# Zero-temperature-coefficient gate bias in saturation, inferred from four currents

## Statement

An n-channel MOSFET has its source at zero potential and drain current counted positive. In saturation it follows

$$I=K\mu\,(V_G-V_T)^2,\qquad \mu\propto T^{-n},\qquad \frac{dV_T}{dT}=-b,$$

with $K$ independent of temperature, $b$ constant and $V_G>V_T$. For $n>0$ and $b>0$ there is one gate bias at which $(\partial I/\partial T)_{V_G}=0$ at temperature $T_0$:

$$V_Z=V_T(T_0)+w,\qquad w=\frac{2bT_0}{n}.$$

For $n\le 0$ and $b>0$ no such bias above threshold exists.

## Inverse problem

A model silicon MOSFET is to serve as a current reference at $T_0=$ 350 K. Its saturation current was read at two temperatures and two gate biases, with the drain at 2 V. The readings are made for this exercise and rounded.

| Temperature | $I$ at $V_a=$ 0.8 V | $I$ at $V_b=$ 1.4 V |
|---|---|---|
| $T_1=$ 300 K | 15.8 µA | 181.6 µA |
| $T_2=$ 400 K | 20.1 µA | 148.1 µA |

Each current has an independent relative error of mean zero and standard deviation $r=$ 0.5 %, rounding included. Gate biases and temperatures are taken as free of error. Find $n$, $b$, $V_T(T_0)$, $k_0=K\mu(T_0)$, the bias $V_Z$ and the current $I_Z$ at that bias, with their standard errors.

## Solution

Let $i=1,2$ label the temperature, and put $\Delta=V_b-V_a$, $D=T_2-T_1$ and $\Lambda=\ln(T_2/T_1)$. Then

$$s_i=\frac{\sqrt{I_{ib}}-\sqrt{I_{ia}}}{\Delta},\qquad V_{Ti}=V_a-\frac{\sqrt{I_{ia}}}{s_i},$$

$$n=\frac{2}{\Lambda}\ln\frac{s_1}{s_2},\qquad b=\frac{V_{T1}-V_{T2}}{D},\qquad V_T(T_0)=\frac{V_{T1}+V_{T2}}{2},$$

$$k_0=s_1^2\left(\frac{T_0}{T_1}\right)^{-n},\qquad I_Z=k_0w^2.$$

The mean of the thresholds applies because $T_0$ is the midpoint of $T_1$ and $T_2$. The readings give $V_{T1}=$ 0.549 V, $V_{T2}=$ 0.450 V and $w=$ 0.470 V. The results are:

| Quantity | Value | Standard error |
|---|---|---|
| $n$ | 1.47 | 0.04 |
| $b$ | 0.989 mV/K | 0.023 mV/K |
| $V_T(T_0)$ | 0.4995 V | 0.0012 V |
| $k_0$ | 199.8 µA/V² | 1.1 µA/V² |
| $V_Z$ | 0.970 V | 0.006 V |
| $I_Z$ | 44.1 µA | 1.1 µA |

Four readings determine four parameters, $n$, $b$, $V_T(T_0)$ and $k_0$. The fit therefore leaves no residual with which to test the square law.

## How the errors carry through

Write $u_{ia}=V_a-V_{Ti}$ and $u_{ib}=V_b-V_{Ti}$ for the overdrives. Let a result $q$ respond to small changes as

$$dq=\sum_{i=1}^{2}\left(P_i\,dV_{Ti}+Q_i\,\frac{ds_i}{s_i}\right).$$

To first order in the reading errors, its variance is

$$\sigma_q^2=\frac{r^2}{4\Delta^2}\sum_{i=1}^{2}\left[u_{ib}^2(P_iu_{ia}+Q_i)^2+u_{ia}^2(P_iu_{ib}+Q_i)^2\right].$$

With $\epsilon_1=1$, $\epsilon_2=-1$, $\lambda=\ln(T_0/T_1)/\Lambda$, $\kappa_1=2(1-\lambda)$ and $\kappa_2=2\lambda$, the coefficients are:

| $q$ | $P_i$ | $Q_i$ |
|---|---|---|
| $n$ | $0$ | $2\epsilon_i/\Lambda$ |
| $b$ | $\epsilon_i/D$ | $0$ |
| $V_T(T_0)$ | $1/2$ | $0$ |
| $\ln k_0$ | $0$ | $\kappa_i$ |
| $V_Z$ | $1/2+2\epsilon_iT_0/(nD)$ | $-2\epsilon_iw/(n\Lambda)$ |
| $\ln I_Z$ | $2\epsilon_i/(bD)$ | $\kappa_i-4\epsilon_i/(n\Lambda)$ |

The standard errors of $k_0$ and $I_Z$ are those of their logarithms times the values themselves.

A small relative error common to all four currents leaves $n$, $b$, $V_T(T_0)$ and $V_Z$ unchanged. It passes with factor one into the relative errors of $k_0$ and $I_Z$.

## Proofs

**The bias.** At fixed $V_G$, with $u=V_G-V_T$, we have $du/dT=b$. Hence

$$\frac{\partial\ln I}{\partial T}=-\frac{n}{T}+\frac{2b}{u}.$$

For $n>0$ and $b>0$ the right side falls strictly as $u$ grows from zero. It vanishes at $u=2bT/n$, which is the stated overdrive at $T=T_0$. For $n\le0$ and $b>0$ the first term is not negative and the second is positive, so the sum cannot vanish.

**The inversion.** The square law gives $\sqrt I=s\,(V_G-V_T)$ with $s=\sqrt{K\mu}$. At each temperature, two points fix the slope $s_i$ and the intercept $V_{Ti}$ of this line. Since $s^2\propto T^{-n}$,

$$\ln\frac{s_1^2}{s_2^2}=n\ln\frac{T_2}{T_1},$$

which gives $n$. The linear threshold law gives $b$ and $V_T(T_0)$. The largest overdrive, 0.950 V, is below the drain voltage, so the saturation condition $V_D\ge V_G-V_T$ holds for every reading.

**Errors of slope and threshold.** Let $\delta_{ia}$ and $\delta_{ib}$ be the relative errors of the currents. Then $d\sqrt{I_{ia}}=s_iu_{ia}\delta_{ia}/2$, and likewise for $b$. Because $u_{ib}-u_{ia}=\Delta$,

$$\frac{ds_i}{s_i}=\frac{u_{ib}\delta_{ib}-u_{ia}\delta_{ia}}{2\Delta}.$$

Differentiating $V_{Ti}=V_a-\sqrt{I_{ia}}/s_i$ gives

$$dV_{Ti}=-\frac{u_{ia}\delta_{ia}}{2}+u_{ia}\frac{ds_i}{s_i}
=\frac{u_{ia}u_{ib}}{2\Delta}(\delta_{ib}-\delta_{ia}).$$

Insert both into $dq$. The coefficient of $\delta_{ib}$ is $u_{ib}(P_iu_{ia}+Q_i)/(2\Delta)$, and that of $\delta_{ia}$ is $-u_{ia}(P_iu_{ib}+Q_i)/(2\Delta)$. Independent errors add in squares, which proves the variance formula.

**Coefficients.** The rows for $n$, $b$ and $V_T(T_0)$ follow by differentiating their definitions. Substituting $n$ into $k_0$ gives

$$\ln k_0=2(1-\lambda)\ln s_1+2\lambda\ln s_2.$$

From $w=2bT_0/n$ follows

$$dw=\frac{2T_0}{n}\,db-\frac{w}{n}\,dn.$$

Adding $dV_T(T_0)$ gives the row for $V_Z$. The row for $\ln I_Z$ follows from $d\ln I_Z=d\ln k_0+2\,dw/w$.

**Common error.** If all four relative errors equal $\delta$, then $dV_{Ti}=0$ and $ds_i/s_i=\delta/2$. Thus $dq=(Q_1+Q_2)\delta/2$. The sum $Q_1+Q_2$ is 2 for $\ln k_0$ and $\ln I_Z$, and zero for the other four results.

## Consequence for the reference

Differentiating once more and setting $u=w$ at $T_0$ gives

$$\frac{\partial^2\ln I}{\partial T^2}=\frac{n}{T_0^2}-\frac{2b^2}{w^2}=\frac{n(2-n)}{2T_0^2}.$$

The inferred $n$ lies more than three standard errors below 2, so the fitted current has a local minimum at $T_0$. At bias $V_Z$ the fitted model's current rises by 150 ppm when the temperature rises by 10 K from $T_0$.

A gate bias $V_Z+e$ instead leaves the slope

$$\frac{\partial\ln I}{\partial T}=\frac{2b}{w+e}-\frac{2b}{w}=-\frac{2be}{w(w+e)}.$$

For $e$ equal to the standard error of $V_Z$, its magnitude is 49 ppm/K. Multiplied by 10 K, this is 490 ppm, more than the change due to curvature. Over this interval, an error of one standard deviation in the inferred bias thus contributes more drift than the curvature of the compensated current.

A gate bias $V_Z+e$ leaves a slope at $T_0$, shown here by the relative change of the fitted current from its value at $T_0=$ 350 K, for $e=0$ and for $e$ equal to plus and minus one standard error of $V_Z$, with $n$, $b$ and $V_T(T_0)$ held at their inferred values. At $V_Z$ the current has a shallow minimum at $T_0$; at the lower bias it rises through $T_0$, and at the higher bias it falls.

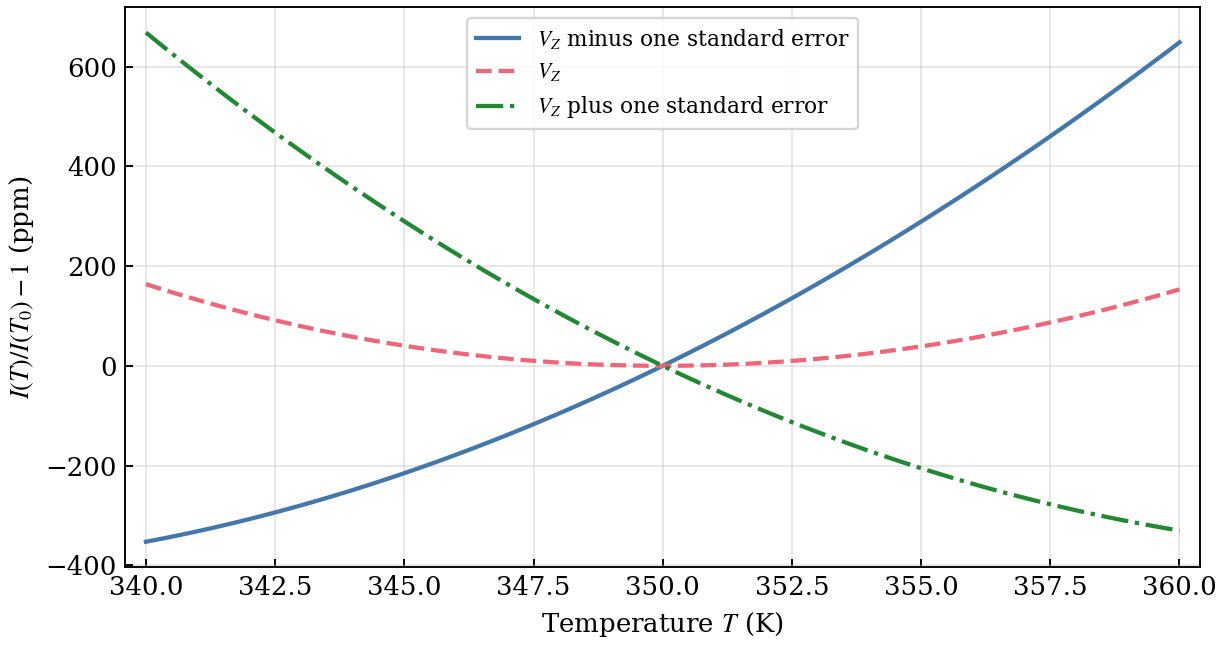

